# Where dilute electrons sit in a Gaussian density of states

A disordered semiconductor offers its electrons states spread over a range of energies. If that spread is Gaussian, the energy distribution of non-interacting electrons in thermal equilibrium also approaches a Gaussian as the filled fraction of the states tends to zero at fixed temperature. This limiting Gaussian has the same width as the density of states, but its centre lies lower by $s^2/(kT)$. This guide derives that statement and bounds the departure from it at finite filling. At each **Pause**, cover the lines that follow and predict the next step.

## 1. Premises and conventions

The system is a model of the channel layer in an oxide thin-film transistor, with these premises:

1. The energy $E$ of an electron is measured upward from the centre of the density of states.
2. The density of states per volume and energy is
$$g(E)=\frac{N}{s\sqrt{2\pi}}\,e^{-E^2/(2s^2)},$$
where $N$ is the number of states per volume and $s>0$ is the standard deviation. Each one-electron state, spin included, is counted once.
3. The electrons do not interact, apart from the rule that a state holds at most one of them.
4. The electrons are in thermal equilibrium at temperature $T$ with chemical potential $\mu$, measured from the same zero as $E$. Here $k$ is Boltzmann's constant.

Premises 3 and 4 give the Fermi–Dirac occupation
$$f(E)=\frac{1}{e^{(E-\mu)/(kT)}+1}.$$

Two abbreviations shorten the algebra:
$$x(E)=e^{-(E-\mu)/(kT)},\qquad \eta=\frac{s}{kT}.$$
Multiplying numerator and denominator of $f$ by $x$ gives
$$f=\frac{x}{1+x}.$$

The *occupied distribution* is $g(E)f(E)$ divided by its integral over all energies. It is the probability density for the energy of an electron picked at random.

## 2. The dilute form

Lowering $\mu$ at fixed $T$ empties the states. At any fixed energy $x$ then tends to zero, and $f/x=1/(1+x)$ tends to 1. This suggests replacing $f$ by $x$, the Boltzmann factor. The replacement needs a check, because $x$ exceeds 1 at every energy below $\mu$, while $f$ stays below 1. Section 5 supplies the check. Until then, work with the product $g(E)\,x(E)$.

**Pause.** The factor $g$ favours energies near zero, and the factor $x$ favours low energies. Where is their product largest?

Take the logarithm and set its derivative to zero:
$$\frac{d}{dE}\left[-\frac{E^2}{2s^2}-\frac{E-\mu}{kT}\right]=-\frac{E}{s^2}-\frac{1}{kT}=0
\quad\Rightarrow\quad E=-\frac{s^2}{kT}.$$
The second derivative is $-1/s^2$, which is negative, so this is a maximum. The chemical potential has dropped out, since it multiplies the product by a factor that does not depend on $E$.

## 3. Completing the square

The maximum gives one point of the curve. For its whole shape, collect the terms in the exponent that depend on $E$.

**Pause.** The exponent is quadratic in $E$. Does the linear term change the coefficient of $E^2$? What does your answer say about the width?

The linear term leaves that coefficient alone, so the width stays $s$. In full,
$$\left(E+\frac{s^2}{kT}\right)^2=E^2+\frac{2s^2E}{kT}+\frac{s^4}{(kT)^2}.$$
Dividing by $-2s^2$ and moving the constant across gives
$$-\frac{E^2}{2s^2}-\frac{E}{kT}
=-\frac{1}{2s^2}\left(E+\frac{s^2}{kT}\right)^2+\frac{s^2}{2(kT)^2}.$$
Therefore
$$g(E)\,x(E)=\frac{N}{s\sqrt{2\pi}}\;e^{\mu/(kT)+\eta^2/2}\;
\exp\left[-\frac{(E+s^2/(kT))^2}{2s^2}\right].$$

The integral of the last exponential over all energies is $s\sqrt{2\pi}$, so
$$\int_{-\infty}^{\infty}g\,x\,dE=N a,\qquad a=e^{\mu/(kT)+\eta^2/2}.$$
The number $a$ is the filled fraction of the states in the Boltzmann form. Dividing by $Na$ gives the normalised distribution
$$\boxed{\,p(E)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(E-\bar E)^2}{2s^2}\right],\qquad \bar E=-\frac{s^2}{kT}\,}$$

With $u=E-\bar E$, the mean of $u$ vanishes because its integrand is odd, and the mean of $u^2$ is $s^2$ by the Gaussian integral. The mean energy is thus $\bar E$ and the standard deviation is $s$.

## 4. A second route to the same moments

Let $\beta=1/(kT)$ and define
$$Z(\beta)=\frac1N\int_{-\infty}^{\infty}g(E)\,e^{-\beta E}\,dE=e^{\beta^2s^2/2}.$$
The value follows from the completed square. Differentiation under the integral is allowed, because the Gaussian factor dominates every power of $E$ times $e^{-\beta E}$.

**Pause.** Each derivative with respect to $\beta$ brings down a factor $-E$. Which derivatives of $\ln Z$ give the mean and the variance?

The first derivative gives minus the mean, and the second gives the variance:
$$\langle E\rangle=-\frac{d\ln Z}{d\beta}=-\beta s^2,\qquad
\langle E^2\rangle-\langle E\rangle^2=\frac{d^2\ln Z}{d\beta^2}=s^2.$$
Both agree with the boxed distribution.

The temperature dependence follows at once:
$$\frac{d\bar E}{dT}=\frac{s^2}{kT^2}=k\eta^2>0.$$
Cooling lowers the centre of the occupied distribution and leaves its width unchanged, as long as the dilute form applies.

## 5. How dilute is dilute?

Now restore the full Fermi–Dirac occupation. Write
$$f=x\,w,\qquad w(E)=\frac{1}{1+x(E)},$$
and let angle brackets with subscript $p$ denote an average over the Gaussian $p$. Since $gx=Nap$, the electron density $n$ is
$$n=\int_{-\infty}^{\infty} g f\,dE=N a W,\qquad W=\langle w\rangle_p,$$
and the full occupied distribution is
$$p_{\mathrm F}(E)=\frac{w(E)}{W}\,p(E).$$

### Bounding the normalisation

For $x>0$ we have $(1-x)(1+x)=1-x^2<1$, and hence
$$1-x<\frac{1}{1+x}<1.$$
Averaging over $p$ gives
$$1-\delta<W<1,\qquad \delta=\langle x\rangle_p.$$

**Pause.** To find $\delta$ you need the integral of $g x^2$. Can you reuse the integral of $gx$?

Squaring $x$ doubles both $\mu/(kT)$ and $1/(kT)$ in the exponent. The earlier result then gives
$$\frac1N\int_{-\infty}^{\infty}g\,x^2\,dE=e^{2\mu/(kT)+2\eta^2}.$$
Dividing by $a$ yields
$$\delta=e^{\mu/(kT)+3\eta^2/2}=a\,e^{\eta^2}.$$

A sufficient condition for the dilute form is therefore $\delta\ll1$. This demands more than a small filled fraction, because $a$ is multiplied by $e^{\eta^2}$. The factor comes from the low-energy tail, where states fill first. In terms of the chemical potential, $\delta<1$ means
$$\mu<-\frac{3s^2}{2kT},$$
so $\mu$ then lies below the occupied centre $\bar E$ by more than $s^2/(2kT)$.

### Bounding the change of shape

The area between the two normalised curves is
$$\int_{-\infty}^{\infty}|p_{\mathrm F}-p|\,dE=\frac{\langle|w-W|\rangle_p}{W}.$$
By the triangle inequality, $|w-W|\le(1-w)+(1-W)$. The average of the right-hand side is $2(1-W)$, and $1-W<\delta$. For $\delta<1$ it follows that
$$\int_{-\infty}^{\infty}|p_{\mathrm F}-p|\,dE<\frac{2\delta}{1-\delta}.$$
At fixed $s$ and $T$, let $\mu\to-\infty$. Then $\delta\to0$, and the full occupied distribution converges to the boxed Gaussian. Since $n/N$ rises steadily with $\mu$ and vanishes in this limit, the same limit can be written $n/N\to0$.

### Bounding the change of mean energy

**Pause.** The full occupation caps the filling of the lowest states. Should the true mean lie above or below $\bar E$?

The Gaussian satisfies $dp/dE=-(E-\bar E)\,p/s^2$. Integration by parts, with boundary terms that vanish because $w$ is bounded, gives
$$\langle (E-\bar E)\,w\rangle_p=-s^2\int_{-\infty}^{\infty}w\,\frac{dp}{dE}\,dE
=s^2\left\langle\frac{dw}{dE}\right\rangle_p.$$
Because $dx/dE=-x/(kT)$,
$$\frac{dw}{dE}=\frac{1}{kT}\,\frac{x}{(1+x)^2},\qquad
0<\frac{dw}{dE}<\frac{x}{kT}.$$
Let $E_{\mathrm F}$ be the mean energy in $p_{\mathrm F}$. Dividing the average by $W$ and using $W>1-\delta$ gives, for $\delta<1$,
$$0<E_{\mathrm F}-\bar E<\frac{s^2}{kT}\,\frac{\delta}{1-\delta}.$$
The true mean lies above $\bar E$, and the difference vanishes in the dilute limit.

## 6. What the chemical potential does

**Pause.** The centre $\bar E$ does not contain the electron density. Which quantity must change when a few more electrons are added?

The chemical potential changes. From $n=NaW$ and the definition of $a$,
$$\mu=kT\ln\frac{n}{N}-\frac{s^2}{2kT}-kT\ln W.$$
The last term vanishes as $W\to1$. In the dilute limit, adding electrons scales the height of $gf$ and raises $\mu$, while the normalised distribution keeps its centre and width.

## 7. Numerical illustration

Take the model oxide channel at 200 K, with an assumed standard deviation $s$ of 50 meV and an assumed chemical potential $\mu$ of −300 meV. The results belong to this model.

**Pause.** Before reading on, estimate $kT$, then $\eta$, and from them the depth $s^2/(kT)=\eta s$.

The thermal energy $kT$ is 17.23 meV, so $\eta$ is 2.901. The centre of the occupied distribution follows:

| Quantity | Value |
|---|---|
| Dilute centre $\bar E=-s^2/(kT)$ | -145.06 meV |
| Dilute standard deviation | 50 meV |
| Boltzmann filled fraction $a$ | 1.85 × 10⁻⁶ |
| Dilution parameter $\delta=a\,e^{\eta^2}$ | 0.00838 |
| Upper bound on $E_{\mathrm F}-\bar E$ | 1.23 meV |
| $E_{\mathrm F}-\bar E$ by numerical integration | 0.55 meV |
| Full Fermi–Dirac mean $E_{\mathrm F}$ | -144.51 meV |

The parameter $\delta$ is below one hundredth, and the integrated shift is positive and below its bound. At this filling the electrons of the model have a mean energy of -144.51 meV, against -145.06 meV from the dilute formula.

The plot below shows the normalised density of states $g/N$ and the full occupied distribution $p_{\mathrm F}$ for two chemical potentials, with $T$ = 200 K and $s$ = 50 meV held fixed. At $\mu$ = −300 meV the occupied distribution looks like the density of states moved down to $\bar E$, with its width unchanged. At $\mu$ = -100 meV the dilute form fails, and the distribution is narrower and lies above $\bar E$.

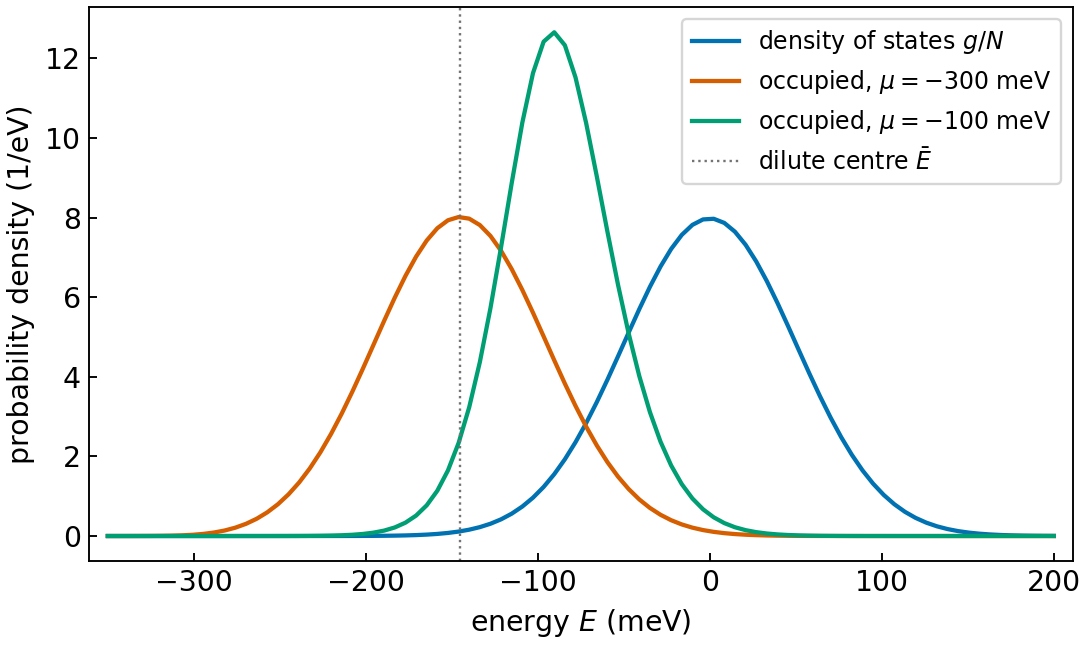

